\section*{Mode-averaged transmission of a planar delta barrier}

I want the mean transmission per open mode of a single grain boundary that cuts straight across a metal line. With $S$ the strength of the boundary potential and $k_F$ the Fermi wavenumber, the result I derive is
\begin{equation}
\bar T = 1 - s^2\ln\!\left(1+\frac{1}{s^2}\right),
\qquad s=\frac{mS}{\hbar^2 k_F}.
\end{equation}

\subsection*{Premises and conventions}

I take the line along $z$, with a rectangular cross section of sides $W_x$, $W_y$ and area $A=W_xW_y$, bounded by hard walls. My premises are these.
\begin{enumerate}
\item The electrons are independent, with an isotropic parabolic band of mass $m$. Both grains have the same mass and the same band bottom, which is my zero of energy.
\item The boundary is the potential $S\,\delta(z)$ with constant $S>0$, uniform over the cross section. Since $\delta(z)$ is an inverse length, $S$ is an energy times a length.
\item There is no other scatterer, and the line ends in reflectionless reservoirs.
\item The temperature is zero and the bias infinitesimal, so all transmissions are taken at $E_F=\hbar^2k_F^2/(2m)$.
\item Both sides of the cross section are taken to infinity at the end, so that sums over modes become integrals.
\end{enumerate}

Under premises 1, 3 and 4 the Landauer formula gives the two-terminal conductance. With spin degeneracy and elementary charge $e$,
\begin{equation}
G=\frac{2e^2}{h}\sum_{n\ \mathrm{open}} T_n = \frac{2e^2}{h}\,N\bar T,
\qquad \bar T=\frac1N\sum_{n\ \mathrm{open}}T_n ,
\end{equation}
where $N$ is the number of open modes per spin. The formula fixes what I mean by the average: each open mode has the same weight.

\subsection*{Reduction to one dimension}

The transverse states between hard walls are
\begin{equation}
\chi_n(x,y)=\frac{2}{\sqrt A}\sin\frac{\pi n_x x}{W_x}\,\sin\frac{\pi n_y y}{W_y},
\qquad n_x,n_y=1,2,\dots
\end{equation}
They are orthonormal and complete, and they carry the transverse energy $\hbar^2\kappa_n^2/(2m)$ with
\begin{equation}
\kappa_n^2=\left(\frac{\pi n_x}{W_x}\right)^2+\left(\frac{\pi n_y}{W_y}\right)^2 .
\end{equation}
I expand the wavefunction as $\Psi=\sum_n\chi_n(x,y)\,\varphi_n(z)$ and project the Schr\"odinger equation on one $\chi_n$. Because $S$ does not depend on $x$ or $y$, the matrix element of the barrier between modes $n'$ and $n$ is $S\,\delta(z)\,\delta_{n'n}$. The barrier therefore does not mix modes, and each one obeys
\begin{equation}
-\frac{\hbar^2}{2m}\varphi_n''+S\,\delta(z)\,\varphi_n=\frac{\hbar^2k_n^2}{2m}\varphi_n,
\qquad k_n^2=k_F^2-\kappa_n^2 .
\end{equation}
A mode is open when $\kappa_n<k_F$, which makes $k_n$ real and positive. I drop the index $n$ while I solve for one mode, and I define the barrier wavenumber
\begin{equation}
q=\frac{mS}{\hbar^2}=s\,k_F .
\end{equation}

\subsection*{Matching at the boundary}

The function $\varphi$ is continuous at $z=0$: a jump in $\varphi$ would put a derivative of a delta function into $\varphi''$, and no other term could cancel it. I then integrate the equation from $-\epsilon$ to $\epsilon$ and let $\epsilon\to0$. The right-hand side vanishes because $\varphi$ is bounded, which leaves
\begin{equation}
\varphi'(0^+)-\varphi'(0^-)=\frac{2mS}{\hbar^2}\varphi(0)=2q\,\varphi(0).
\end{equation}

I check the factor 2 with a slab of thickness $d$ and height $S/d$, which has the same integrated strength. Inside the slab $\varphi''=\lambda^2\varphi$ with $\lambda^2=2q/d-k^2$, so the pair $(\varphi,\varphi')$ is carried across by
\begin{equation}
\begin{pmatrix}\cosh\lambda d & \lambda^{-1}\sinh\lambda d\\ \lambda\sinh\lambda d&\cosh\lambda d\end{pmatrix}
\;\longrightarrow\;
\begin{pmatrix}1&0\\2q&1\end{pmatrix}
\qquad (d\to0).
\end{equation}
The limit follows because $\lambda d\to0$ while $\lambda^2d\to2q$. The first row says that $\varphi$ is continuous, and the second row is the jump condition.

\subsection*{Transmission of one mode}

For a wave incident from the left I write
\begin{equation}
\varphi(z)=
\begin{cases}
e^{ikz}+r\,e^{-ikz}, & z<0,\\
t\,e^{ikz}, & z>0 .
\end{cases}
\end{equation}
Continuity and the jump condition become
\begin{equation}
1+r=t,\qquad ik\,t-ik(1-r)=2q\,t .
\end{equation}
I insert $r=t-1$ in the second equation and get $2ik(t-1)=2qt$, hence $t(ik-q)=ik$. Multiplying numerator and denominator by $-i$ gives
\begin{equation}
t=\frac{k}{k+iq},\qquad r=t-1=\frac{-iq}{k+iq}.
\end{equation}
The velocity $\hbar k/m$ is the same on both sides, so the ratio of transmitted to incident current is $|t|^2$:
\begin{equation}
T(k)=\frac{k^2}{k^2+q^2}.
\end{equation}
The reflection probability is $|r|^2=q^2/(k^2+q^2)$, and the two add to 1, as current conservation requires.

\subsection*{Counting the modes}

The points $(\pi n_x/W_x,\pi n_y/W_y)$ form a lattice in the positive quadrant, with one point per cell of area $\pi^2/A$. The open modes are the points inside the quarter disc of radius $k_F$, whose area is $\pi k_F^2/4$. As both sides of the cross section grow,
\begin{equation}
\frac NA\longrightarrow\frac{\pi k_F^2/4}{\pi^2}=\frac{k_F^2}{4\pi}.
\end{equation}
The sum of $T_n$, multiplied by the cell area, is a Riemann sum. Written as a function of $\kappa$, the transmission is
\begin{equation}
T=\frac{k_F^2-\kappa^2}{k_F^2-\kappa^2+q^2},
\end{equation}
which is continuous and bounded on the closed quarter disc for $q>0$. The edge of the quarter disc has zero area, so the Riemann sum converges to the integral. The integrand depends on $\kappa$ alone, and the angle $\pi/2$ of the quadrant cancels against the normalisation:
\begin{equation}
\bar T=\frac{4}{\pi k_F^2}\cdot\frac{\pi}{2}\int_0^{k_F}T\,\kappa\,d\kappa
=\frac{2}{k_F^2}\int_0^{k_F}\frac{k_F^2-\kappa^2}{k_F^2-\kappa^2+q^2}\,\kappa\,d\kappa .
\end{equation}

\subsection*{The average}

I substitute $u=1-\kappa^2/k_F^2=k^2/k_F^2$. Then $2\kappa\,d\kappa/k_F^2=-du$, and the limits $\kappa=0$ and $\kappa=k_F$ become $u=1$ and $u=0$. The minus sign reverses the limits, so
\begin{equation}
\bar T=\int_0^1\frac{u}{u+s^2}\,du
=\int_0^1\left(1-\frac{s^2}{u+s^2}\right)du .
\end{equation}
The last integral is elementary:
\begin{equation}
\bar T=1-s^2\Big[\ln(u+s^2)\Big]_0^1
=1-s^2\ln\frac{1+s^2}{s^2}
=1-s^2\ln\!\left(1+\frac1{s^2}\right).
\end{equation}
This is the stated result. The substitution also shows that the modes are uniformly distributed in $u$, the share of the Fermi energy that belongs to motion along the line.

\subsection*{What the formula implies}

\textbf{Comparison with normal incidence.} The integrand $u/(u+s^2)$ increases with $u$, so its mean lies below its value at $u=1$:
\begin{equation}
\bar T<\frac{1}{1+s^2}\qquad(s>0).
\end{equation}
Using the normal-incidence transmission for all modes would overestimate the conductance.

\textbf{Strong barrier.} For $s\to\infty$ I use $\ln(1+x)=x-x^2/2+O(x^3)$ with $x=1/s^2$ and find
\begin{equation}
\bar T=\frac{1}{2s^2}+O(s^{-4}).
\end{equation}
The normal-incidence value tends to $1/s^2$, so averaging halves the transmission in this limit.

\textbf{Weak barrier.} Splitting the logarithm gives the mean reflection
\begin{equation}
1-\bar T=s^2\ln\frac1{s^2}+s^2\ln(1+s^2).
\end{equation}
The second term is at most $s^4$, because $\ln(1+x)\le x$. The leading term has a logarithm that an expansion of the integrand in powers of $s^2$ misses: its first correction is $-s^2/u$, whose integral diverges at $u=0$. The divergence comes from modes that move almost parallel to the boundary. A mode has $T<1/2$ when $u<s^2$, and since $u$ is uniform on the unit interval, these modes are a fraction $s^2$ of the total when $s<1$.

\textbf{Weighting by solid angle.} Let $\theta$ be the angle between the wavevector and the $z$ axis, and $\mu=\cos\theta=k/k_F$. Then $u=\mu^2$ and $du=2\mu\,d\mu$, so equal weight per mode means weight $2\mu$ per unit $\mu$. Equal weight per solid angle of the Fermi hemisphere means weight 1 instead, and gives a different average:
\begin{equation}
\bar T_\Omega=\int_0^1\frac{\mu^2}{\mu^2+s^2}\,d\mu=1-s\arctan\frac1s .
\end{equation}
The Landauer sum requires $\bar T$, because the factor $\mu$ accounts for the projection of the Fermi surface on the plane of the boundary.

The plot below compares $\bar T$ with the normal-incidence transmission and with $\bar T_\Omega$, all three as functions of $s$ alone. The mean per mode lies between the other two over the whole range, and the choice of average matters most at intermediate $s$, where the curves are furthest apart.

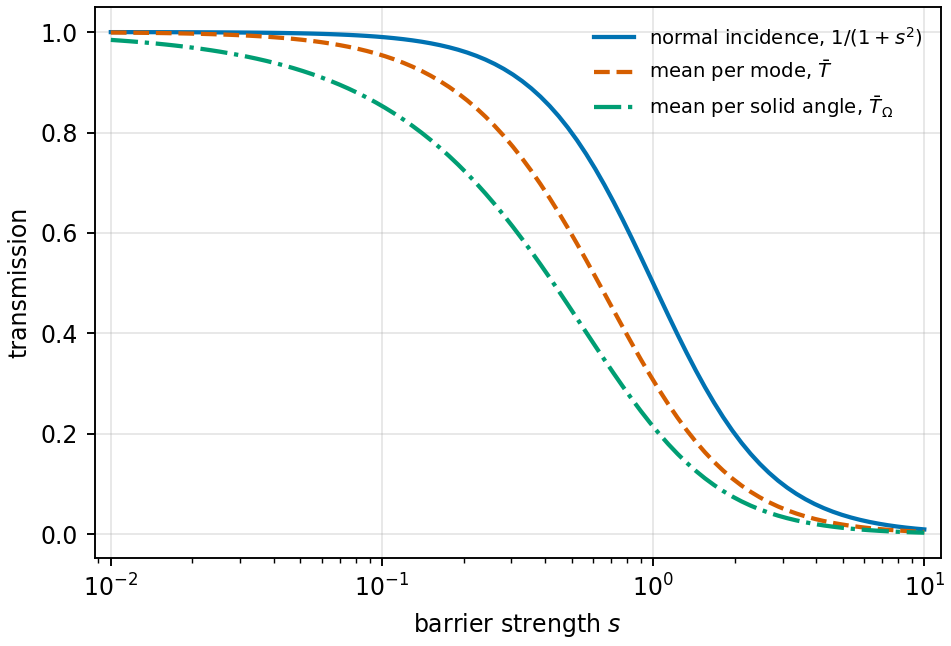

\subsection*{Numerical illustration: a model metal line}

I take a boundary of strength $S=$ 0.3\,eV\,nm in a model free-electron metal line. I assume a Fermi wavenumber $k_F=$ 12\,nm$^{-1}$ and set $m$ equal to the free-electron mass. The numbers below are results of this model.

The barrier wavenumber is $q=$ 3.94\,nm$^{-1}$, and the dimensionless strength is
\begin{equation}
s=\frac{mS}{\hbar^2k_F}= \text{0.328} .
\end{equation}
The averages follow from the formulas above:
\begin{center}
\begin{tabular}{ll}
Quantity & Value \\
\hline
Normal incidence, $1/(1+s^2)$ & 0.903 \\
Mean per mode, $\bar T$ & 0.749 \\
Mean per solid angle, $\bar T_\Omega$ & 0.589 \\
Fraction of modes with $T<1/2$, $s^2$ & 0.108
\end{tabular}
\end{center}
The mode density per spin is $k_F^2/(4\pi)=$ 11.5\,nm$^{-2}$. Multiplied by $\bar T$, it gives a two-terminal conductance per area of 8.58\,nm$^{-2}$ in units of $2e^2/h$. The boundary thus reflects a mean fraction $1-\bar T=$ 0.251 of the current that the open modes carry towards it.